# Electron in a spherical cavity in copper: how does Kelvin inversion give the image charge and the Poisson integral?

## Question

A block of copper contains an empty spherical cavity of radius $a$ = 10 nm. An electron, of charge $q=-e$, is held at rest on the positive $z$ axis at a distance $b$ = 6 nm from the centre. The copper is modelled as a grounded ideal conductor with a sharp wall, and the electron as a classical point charge.

I would like to derive the image charge from Kelvin inversion instead of guessing it, and then to answer the following.

**(a)** How large is the image charge, where does it lie, and what is the Dirichlet Green's function of the cavity?

**(b)** What is the induced charge density at the nearest and farthest points of the wall? How much charge is induced in all, and how much on the hemisphere $z>0$?

**(c)** What are the force on the electron and its energy of interaction with the wall?

**(d)** The hemisphere $z>0$ is now coated with a fixed dipole layer of zero thickness, which raises the potential on its vacuum side by an assumed $V_0$ = 0.2 V. What potential does the layer produce at the electron, and what is the force now? Is there a stable position in the cavity?

**(e)** How much energy is needed to take an electron from the Fermi level of the metal to the given position, with and without the coating? The work function is $W$ = 4.73 eV, the compiled value for Cu(100) (listed by Patra, 2017), and it is assumed to hold over the whole bare wall.

Why should part (d), a boundary-value problem with no charge in the cavity, be solved by the same function as part (a)?

## Answer

### Premises and conventions

I use SI units with $e>0$. The origin is the centre of the cavity, $r=|\mathbf r|$, and $\theta$ is the polar angle from the positive $z$ axis. The electron is at $\mathbf b=b\,\hat{\mathbf z}$, and $\mathbf s$ denotes a point of the wall, so that $|\mathbf s|=a$. The potential is zero on the vacuum side of the bare wall.

The premises are electrostatics, vacuum in the cavity, an equipotential metal with a sharp boundary, and a point charge with $b<a$. All the numbers below are results of this model.

With a bare wall the potential $\phi$ satisfies

$$\nabla^2\phi=-\frac{q}{\varepsilon_0}\,\delta(\mathbf r-\mathbf b)\quad(r<a),\qquad \phi=0\quad(r=a).$$

Define the Dirichlet Green's function by

$$-\nabla^2G(\mathbf r,\mathbf r')=\delta(\mathbf r-\mathbf r'),\qquad G(\mathbf s,\mathbf r')=0,$$

so that $\phi=qG(\mathbf r,\mathbf b)/\varepsilon_0$. The difference of two solutions is harmonic in the cavity and zero on the wall, and it vanishes by the maximum principle. Any function that meets both conditions is therefore the solution.

The task is to subtract from the Coulomb potential a function that is harmonic inside the cavity and has the same values on the wall. Kelvin inversion constructs that function.

### Kelvin inversion preserves harmonic functions

Inversion in the sphere sends a point $\mathbf r\ne0$ to

$$\mathbf r^*=\frac{a^2}{r^2}\,\mathbf r .$$

It keeps the direction, replaces the radius $r$ by $\rho=a^2/r$, exchanges inside and outside, and leaves each point of the wall fixed. The Kelvin transform of a twice differentiable function $u$ is

$$v(\mathbf r)=\frac ar\,u(\mathbf r^*).\tag{1}$$

To find its Laplacian, write

$$\nabla^2v=\frac1r\,\frac{\partial^2(rv)}{\partial r^2}+\frac{\Lambda v}{r^2},$$

where $\Lambda$ is the angular part of the Laplacian, which the inversion does not affect. We have $rv=a\,u(\mathbf r^*)$, $1/r=\rho/a^2$ and $\partial_r=-(\rho^2/a^2)\,\partial_\rho$. The radial term becomes

$$\frac1r\,\frac{\partial^2(rv)}{\partial r^2}=\frac{\rho}{a^2}\,\frac{\rho^2}{a^3}\,\partial_\rho\!\left(\rho^2\partial_\rho u\right)=\frac{\rho^5}{a^5}\,\frac{1}{\rho^2}\,\partial_\rho\!\left(\rho^2\partial_\rho u\right),$$

and the angular term becomes

$$\frac{\Lambda v}{r^2}=\frac{a}{r^3}\,\Lambda u=\frac{\rho^5}{a^5}\,\frac{\Lambda u}{\rho^2}.$$

Both carry the factor $(\rho/a)^5=(a/r)^5$, and what remains is the Laplacian of $u$ at the inverted point:

$$\nabla^2v(\mathbf r)=\left(\frac ar\right)^5(\nabla^2u)(\mathbf r^*).\tag{2}$$

Thus, if $u$ is harmonic in a region, $v$ is harmonic in the inverted region. On the wall $a/r=1$ and $\mathbf r^*=\mathbf r$, so $v=u$ there. The transform turns a function harmonic outside the sphere into one that is harmonic for $0<r<a$ and has the same wall values.

### (a) The image and the Green's function

Take $u(\mathbf r)=1/|\mathbf r-\mathbf b|$, which is harmonic outside the sphere because its source is inside. Expanding the squares gives

$$r^2\,|\mathbf r^*-\mathbf b|^2=a^4-2a^2\,\mathbf r\cdot\mathbf b+r^2b^2=b^2\,|\mathbf r-\mathbf b^*|^2,$$

where $\mathbf b^*=a^2\mathbf b/b^2$. The Kelvin transform of $u$ is therefore

$$v(\mathbf r)=\frac{a}{r\,|\mathbf r^*-\mathbf b|}=\frac{a/b}{|\mathbf r-\mathbf b^*|}.$$

The last form is smooth at the origin, and its singularity $\mathbf b^*$ lies in the metal. So $v$ is harmonic throughout the cavity, and $u-v$ has the required source and vanishes on the wall:

$$\phi(\mathbf r)=\frac{1}{4\pi\varepsilon_0}\left[\frac{q}{|\mathbf r-\mathbf b|}+\frac{q'}{|\mathbf r-\mathbf b^*|}\right],\qquad q'=-\frac ab\,q,\qquad b^*=\frac{a^2}{b}.\tag{3}$$

The second term is the potential of the image charge. With the given data,

$q'$ = $e$ × (10 nm)/(6 nm) = **+1.67 $e$**,

$b^*$ = (10 nm)²/(6 nm) = **16.7 nm**.

The image lies on the positive $z$ axis, 6.67 nm behind the wall. Equation (3) applies in the cavity; in the metal the field is zero by premise.

For a general source point $\mathbf r'$, at an angle $\gamma$ to $\mathbf r$, the same construction gives

$$G(\mathbf r,\mathbf r')=\frac1{4\pi}\left[\frac{1}{\sqrt{r^2+r'^2-2rr'\cos\gamma}}-\frac{1}{\sqrt{a^2+r^2r'^2/a^2-2rr'\cos\gamma}}\right].\tag{4}$$

This form is symmetric in $\mathbf r$ and $\mathbf r'$. It also covers a source at the centre, for which the second term in the bracket is the constant $1/a$.

### (b) The induced charge

We need the normal derivative of $G$ on the wall. At $r'=a$ both square roots in (4) equal $|\mathbf r-\mathbf s|$, and differentiation gives

$$\left.\frac{\partial G}{\partial r'}\right|_{r'=a}=\frac{-(a-r\cos\gamma)+(r^2/a-r\cos\gamma)}{4\pi\,|\mathbf r-\mathbf s|^3}.$$

The terms in $\cos\gamma$ cancel. The negative of this derivative is the Poisson kernel,

$$P(\mathbf r,\mathbf s)=-\left.\frac{\partial G}{\partial r'}\right|_{r'=a}=\frac{a^2-r^2}{4\pi a\,|\mathbf r-\mathbf s|^3},\tag{5}$$

which is positive for $r<a$ and has the dimension of an inverse area.

By Gauss's law the surface charge density is $\varepsilon_0$ times the field component along the normal that points from the metal into the vacuum. That normal is $-\hat{\mathbf r}$, so $\sigma=\varepsilon_0\,\partial\phi/\partial r$ at $r=a$. The symmetry of $G$ then gives

$$\sigma(\theta)=-q\,P(\mathbf b,\mathbf s)=-\frac{q\,(a^2-b^2)}{4\pi a\,(a^2+b^2-2ab\cos\theta)^{3/2}}.\tag{6}$$

At the nearest and farthest points of the wall,

$\sigma(0)=\dfrac{e\,(a+b)}{4\pi a\,(a-b)^2}$ = **0.00127 C/m²**,

$\sigma(\pi)=\dfrac{e\,(a-b)}{4\pi a\,(a+b)^2}$ = **1.99 × 10⁻⁵ C/m²**.

Their ratio is $[(a+b)/(a-b)]^3$ = 64.

To find the charge on a cap $\theta<\theta_0$, integrate the kernel for a point $z\,\hat{\mathbf z}$ with $0<|z|<a$. With $\mu=\cos\theta$ and $dS=2\pi a^2\,d\mu$,

$$\int_{\rm cap}P\,dS=\frac{a(a^2-z^2)}{2}\int_{\cos\theta_0}^{1}\frac{d\mu}{(a^2+z^2-2az\mu)^{3/2}}=\frac{a^2-z^2}{2z}\left[\frac1{a-z}-\frac1{\sqrt{a^2+z^2-2az\cos\theta_0}}\right].$$

For the whole sphere, $\theta_0=\pi$, the bracket equals $2z/(a^2-z^2)$, and hence

$$\oint P(\mathbf r,\mathbf s)\,dS=1.\tag{7}$$

This holds at every interior point, because the axis can be chosen through that point and because $P=1/(4\pi a^2)$ at the centre. The total induced charge is therefore $-q=+e$, whatever the value of $b$. It differs from the image charge, which is larger by the factor $a/b$.

For the hemisphere $z>0$, put $\theta_0=\pi/2$ and $t=z/a$. Its share of the integral (7) is

$$w(t)=\frac12+\frac1{2t}\left[1-\frac{1-t^2}{\sqrt{1+t^2}}\right],\tag{8}$$

with the limit $w(0)=1/2$. At the electron $t=b/a$ = 0.60, so the near hemisphere carries **+0.876 $e$** and the far hemisphere +0.124 $e$.

### (c) Force and energy

The force on the electron comes from the induced charge, whose field in the cavity is that of the image. The image lies at a distance $b^*-b=(a^2-b^2)/b$ and has the opposite sign. Coulomb's law gives

$$F_{\rm im}=\frac{q^2}{4\pi\varepsilon_0}\,\frac{a/b}{(b^*-b)^2}=C\,\frac{ab}{(a^2-b^2)^2},\qquad C=\frac{q^2}{4\pi\varepsilon_0},\tag{9}$$

along $+z$, towards the nearest point of the wall. Here $C$ = 1.44 eV nm and $a^2-b^2$ = 64 nm², so

$F_{\rm im}$ = (1.44 eV nm)(10 nm)(6 nm)/(64 nm²)² = 0.0211 eV/nm = **3.38 × 10⁻¹² N**.

The potential of the induced charge at the electron is

$$\phi_{\rm ind}=\frac{q'}{4\pi\varepsilon_0\,(b^*-b)}=-\frac{q}{4\pi\varepsilon_0}\,\frac{a}{a^2-b^2},$$

which is +0.225 V. To obtain the energy, build up the charge as $\lambda q$ with $\lambda$ rising from 0 to 1. The induced potential is then $\lambda\phi_{\rm ind}$, and the charge that flows onto the wall at zero potential costs no work. Leaving out the self-energy of the point charge, which does not depend on its position, we get

$$U(b)=\int_0^1\lambda\,\phi_{\rm ind}\,q\,d\lambda=\frac12\,q\,\phi_{\rm ind}=-\frac{C\,a}{2\,(a^2-b^2)}.\tag{10}$$

Differentiation gives $-dU/db=F_{\rm im}$, in agreement with (9). Numerically,

$U$ = −(1.44 eV nm)(10 nm)/(2 × 64 nm²) = **−0.112 eV**.

At the centre the force vanishes, and the energy is $-C/(2a)$ = −0.0720 eV.

In terms of the distance $d=a-b$ from the wall, (10) reads

$$U=-\frac{C}{4d}\,\frac{1}{1-d/(2a)}.$$

As $a\to\infty$ at fixed $d$, this tends to $-C/(4d)$, the energy in front of a plane. For our $d$ = 4 nm the plane gives −0.0900 eV, and the curvature of the cavity multiplies it by 1.25.

### The Poisson integral

Let $u$ now be any function that is harmonic in the cavity and twice continuously differentiable up to the wall. Green's second identity, applied in the variable $\mathbf r'$, states that

$$\int_{r'<a}\left(u\,\nabla'^2G-G\,\nabla'^2u\right)d^3r'=\oint\left(u\,\frac{\partial G}{\partial r'}-G\,\frac{\partial u}{\partial r'}\right)dS.$$

The left side is $-u(\mathbf r)$, since $\nabla'^2G=-\delta(\mathbf r-\mathbf r')$ and $\nabla'^2u=0$. On the right, $G$ vanishes and $\partial G/\partial r'=-P$. Therefore

$$u(\mathbf r)=\frac{a^2-r^2}{4\pi a}\oint\frac{u(\mathbf s)}{|\mathbf r-\mathbf s|^3}\,dS,\qquad r<a.\tag{11}$$

This is the interior Poisson integral. At $r=0$ it says that the value at the centre is the mean of the wall values.

The wall potential in part (d) jumps at the equator, so we need (11) for such data too. Let $f(\mathbf s)$ be piecewise continuous with $|f|\le M$, and define $u=\oint Pf\,dS$. This function is harmonic for $r<a$, because $P$ is a derivative of $G$ with respect to the source point and $G$ is harmonic in $\mathbf r$ away from the source.

It also takes the right wall values. At a point $\mathbf s_0$ where $f$ is continuous, (7) and the positivity of $P$ give

$$|u(\mathbf r)-f(\mathbf s_0)|\le\oint P(\mathbf r,\mathbf s)\,|f(\mathbf s)-f(\mathbf s_0)|\,dS.$$

Given $\eta>0$, choose a length $\ell$ such that $|f(\mathbf s)-f(\mathbf s_0)|<\eta$ for $|\mathbf s-\mathbf s_0|<\ell$. That patch contributes at most $\eta$. Once $|\mathbf r-\mathbf s_0|<\ell/2$, the rest of the wall is farther than $\ell/2$ from $\mathbf r$ and contributes at most $16Ma(a^2-r^2)/\ell^3$, which tends to zero as $\mathbf r\to\mathbf s_0$. Hence $u\to f(\mathbf s_0)$.

Finally, this is the unique bounded solution. For any bounded harmonic function with these wall values, apply (11) on a smaller concentric sphere and let its radius tend to $a$. By dominated convergence the function equals $\oint Pf\,dS$.

Comparing (6) with (11) answers your last question. The fraction of the induced charge that a point charge at $\mathbf r$ draws onto a wall element is $P\,dS$. The weight with which the potential of that element contributes to the potential at $\mathbf r$ is the same $P\,dS$, because both are the normal derivative of one symmetric Green's function.

### (d) The coated hemisphere

By superposition the potential is now $qG(\mathbf r,\mathbf b)/\varepsilon_0+u(\mathbf r)$. Here $u$ is harmonic, with the wall value $V_0$ for $z>0$ and zero for $z<0$. On the axis, (11) is $V_0$ times the hemisphere integral already evaluated in (8):

$$u(z)=V_0\,w(z/a).\tag{12}$$

At the centre this is $V_0/2$ = 0.100 V. At the electron,

$u(b)$ = (0.2 V) × 0.876 = **0.175 V**.

The layer adds the axial force

$$F_{\rm layer}=-q\,\frac{du}{dz}=\frac{eV_0}{a}\,w'(t),\qquad w'(t)=\frac{1}{2t^2}\left[\frac{1+3t^2}{(1+t^2)^{3/2}}-1\right],\tag{13}$$

with the limit $w'(0)=3/4$. The derivative is positive along the whole axis of the cavity, because

$$(1+3t^2)^2-(1+t^2)^3=t^2\,(3+6t^2-t^4)>0\qquad(0<|t|<1).$$

The layer therefore pulls the electron towards the coated side. At the given position $w'$ = 0.433, and

$F_{\rm layer}$ = (0.200 eV) × 0.433/(10 nm) = 0.00865 eV/nm = 1.39 × 10⁻¹² N.

The total force is $F_{\rm im}+F_{\rm layer}$ = **4.77 × 10⁻¹² N** along $+z$.

For an electron anywhere on the axis the transverse force vanishes by symmetry, and (9) and (13) combine to

$$F_z=\frac{C}{a^2}\left[\frac{t}{(1-t^2)^2}+\kappa\,w'(t)\right],\qquad \kappa=\frac{eV_0\,a}{C},$$

where $\kappa$ = 1.39. The bracket is positive for $0\le t<1$ and tends to $-\infty$ as $t\to-1$, so it has a zero on the uncoated side. Solving numerically gives $t$ = −0.460, that is, a force-free point at $z$ = **−4.60 nm**.

To test stability, let the position $\mathbf b$ vary in three dimensions. The potential energy is $U(b)+q\,u(\mathbf b)$. The second term has no factor $1/2$, since the layer is fixed and $u$ does not grow with $q$. As $u$ is harmonic, (10) gives

$$\nabla_{\mathbf b}^2\,(U+qu)=\frac1{b^2}\frac{d}{db}\!\left(b^2\frac{dU}{db}\right)=-\frac{C\,a\,(3a^2+b^2)}{(a^2-b^2)^3}<0.$$

At a local minimum the Laplacian would have to be zero or positive. There is thus **no stable position** in the cavity, and the argument holds for any fixed distribution of wall potential.

### (e) Energy measured from the Fermi level

In this model $W$ is the work needed to take an electron from the Fermi level to a reference state in vacuum. In that state the image energy is zero and the potential is that of the vacuum side of the bare wall, which is our zero. The self-energy of the electron is the same there as in the cavity. Going on from the reference state to $\mathbf b$ adds $U+qu$, so the required energy is

$$\Delta E=W-\frac{C\,a}{2\,(a^2-b^2)}-eV_0\,w(b/a).\tag{14}$$

For the bare wall the last term is absent:

$\Delta E$ = 4.73 eV − 0.112 eV = **4.62 eV**.

With the assumed coating,

$\Delta E$ = 4.73 eV − 0.112 eV − 0.175 eV = **4.44 eV**.

The coating lowers the energy by the fraction 0.876 of $eV_0$, which by (8) and (12) equals the fraction of the induced charge that lies on the coated hemisphere.

The energy has a single maximum and falls towards the wall on either side, with no minimum to hold the electron, as the figure shows by plotting (14) along the axis, with $z$ in place of $b$, for $a$ = 10 nm and $W$ = 4.73 eV. The coating, with $V_0$ = 0.2 V, lowers the curve most on the coated side and moves the maximum from the centre to the force-free point at $z$ = −4.60 nm. At the given position, $z$ = 6 nm, the gap between the two curves is 0.175 eV.

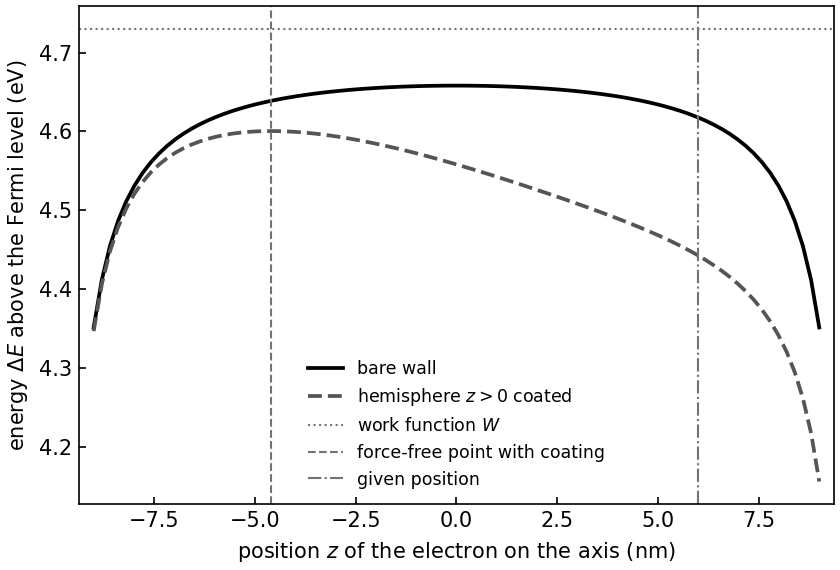

